\section*{Carbon gasification: response of the Ergun rate law}

\subsection*{Question}

Graphite is gasified in a CO$_2$/CO mixture by oxygen exchange and release,
\begin{equation}
\mathrm{C_f + CO_2} \underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}} \mathrm{C(O) + CO},
\qquad
\mathrm{C(O)} \overset{k_3}{\longrightarrow} \mathrm{CO + C_f}.
\end{equation}
The base state is $T=1300$ K, $p_{\mathrm{CO_2}}=50$ kPa and $p_{\mathrm{CO}}=20$ kPa. The model surface has these assumed parameters at 1300 K: $k_1=0.002$ kPa$^{-1}$ s$^{-1}$, $k_{-1}=0.01$ kPa$^{-1}$ s$^{-1}$ and $k_3=0.01$ s$^{-1}$. The assumed activation energies are $E_1=200$, $E_{-1}=100$ and $E_3=250$ kJ/mol.

Predict the sign and size of the change in gasification rate when, starting each time from the base state,

(a) $p_{\mathrm{CO}}$ is doubled;
(b) $p_{\mathrm{CO_2}}$ is doubled;
(c) both pressures are doubled;
(d) the temperature is raised to 1400 K at the base pressures.

Argue first, then calculate.

\subsection*{Solution}

\textbf{Premises.} The sites are identical and independent, their total number $C_t$ is constant, and the pressures are those at the surface. The gases are ideal, the reverse of the release step is omitted, and the Arrhenius prefactors are constant. The rate $r$ counts carbon atoms removed per unit time, one per release step.

\textbf{Rate law.} In the steady state, C(O) forms as fast as it disappears:
\begin{equation}
k_1p_{\mathrm{CO_2}}[\mathrm{C_f}]=(k_{-1}p_{\mathrm{CO}}+k_3)[\mathrm{C(O)}],
\qquad [\mathrm{C_f}]+[\mathrm{C(O)}]=C_t .
\end{equation}
Solving for $[\mathrm{C(O)}]$ and using $r=k_3[\mathrm{C(O)}]$ gives
\begin{equation}
r=\frac{k_1C_t\,p_{\mathrm{CO_2}}}{1+(k_{-1}/k_3)p_{\mathrm{CO}}+(k_1/k_3)p_{\mathrm{CO_2}}}.
\end{equation}
Define $D=k_1p_{\mathrm{CO_2}}+k_{-1}p_{\mathrm{CO}}+k_3$ and the weights
\begin{equation}
\theta=\frac{k_1p_{\mathrm{CO_2}}}{D},\qquad
\varphi=\frac{k_{-1}p_{\mathrm{CO}}}{D},\qquad
\psi=\frac{k_3}{D},\qquad \theta+\varphi+\psi=1 .
\end{equation}
Then $r=k_3C_t\theta$, so $\theta$ is the oxygen coverage. If exchange becomes fast at fixed $K_1=k_1/k_{-1}$, then $\psi\to0$ and
\begin{equation}
r_{\mathrm{eq}}=\frac{k_3C_t}{1+p_{\mathrm{CO}}/(K_1p_{\mathrm{CO_2}})}=\frac{r}{1-\psi}.
\end{equation}
This limiting rate depends on the pressures through their ratio alone.

\textbf{Reasoning for the pressures.} At the base state $\theta=0.323$, $\varphi=0.645$ and $\psi=0.0323$. Release is the smallest term, so the equilibrated law guides the estimate.

(a) CO strips oxygen from the surface, so the rate falls. Doubling $p_{\mathrm{CO}}$ adds $\varphi D$ to the denominator $D$. Since $\varphi<1$, the rate stays above half its base value.

(b) CO$_2$ supplies oxygen, so the rate rises. The denominator also grows, so the rate less than doubles.

(c) The ratio of pressures is unchanged, so the equilibrated law predicts no change. The full law gives a rise, because exchange speeds up in both directions while $k_3$ stays fixed.

The corresponding factors are
\begin{equation}
\left(\frac{r'}{r}\right)_{a}=\frac{1}{1+\varphi},\qquad
\left(\frac{r'}{r}\right)_{b}=\frac{2}{1+\theta},\qquad
\left(\frac{r'}{r}\right)_{c}=\frac{2}{2-\psi}.
\end{equation}

\textbf{Reasoning for the temperature.} Let $\beta=1/(RT)$ and $\Delta H_1=E_1-E_{-1}$. Since $r=C_tk_1k_3p_{\mathrm{CO_2}}/D$, differentiation at fixed pressures gives
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln r}{\partial\beta}
=E_1+E_3-(\theta E_1+\varphi E_{-1}+\psi E_3).
\end{equation}
Because the weights sum to one, this is
\begin{equation}
E_{\mathrm{app}}=\psi E_1+\theta E_3+\varphi(E_3+\Delta H_1).
\end{equation}
It is a weighted mean of three positive energies here, so heating raises the rate. Each weight changes as, for example, $\partial\theta/\partial\beta=\theta(\langle E\rangle-E_1)$, where $\langle E\rangle=\theta E_1+\varphi E_{-1}+\psi E_3$. Hence
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial\beta}
=\theta E_1^2+\varphi E_{-1}^2+\psi E_3^2-\langle E\rangle^2\ge0 .
\end{equation}
The right side is a variance, so $E_{\mathrm{app}}$ cannot increase on heating. Holding it at its base value of 313 kJ/mol therefore gives an upper bound: the rate rises by at most a factor of 7.91.

\textbf{Calculation.} For (d), each rate constant is multiplied by
\begin{equation}
\exp\left[\frac{E_i}{R}\left(\frac1T-\frac1{T'}\right)\right],
\end{equation}
with $T'=1400$ K, and inserted into the rate law. The factors $r'/r$ are:

\begin{tabular}{lcc}
Change & Equilibrated law & Full law\\
\hline
(a) $p_{\mathrm{CO}}$ doubled & 0.600 & 0.608\\
(b) $p_{\mathrm{CO_2}}$ doubled & 1.500 & 1.512\\
(c) both doubled & 1 & 1.016\\
(d) heated to 1400 K & 7.700 & 7.447
\end{tabular}

In (d), $E_{\mathrm{app}}$ falls to 294 kJ/mol, and the rate factor lies below the bound. Meanwhile $\psi$ rises to 0.0641. Since $r_{\mathrm{eq}}/r=1/(1-\psi)$, the equilibrated law overestimates the effect of heating.

\textbf{Answer.} For this model surface, the rate falls in (a) and rises in (b), (c) and (d), by the factors in the last column.

The curve for scaling both pressures together flattens just above the equilibrated law's horizontal line at high pressure and drops below that line at low pressure. All three curves give $r'/r$ from the full law at 1300 K, starting from $p_{\mathrm{CO_2}}=50$ kPa and $p_{\mathrm{CO}}=20$ kPa, with any pressure that is not scaled held at its base value. Scaling one pressure alone changes the rate far more, downwards for added CO and upwards for added CO$_2$.

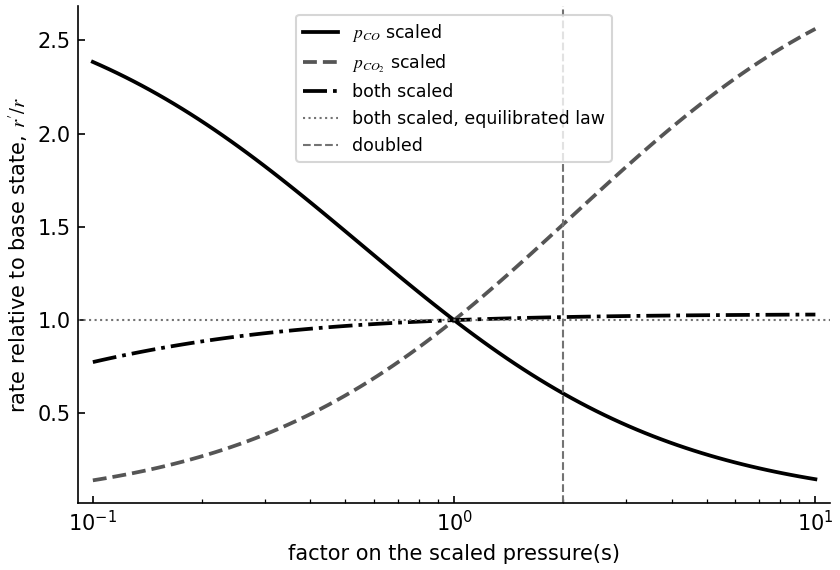

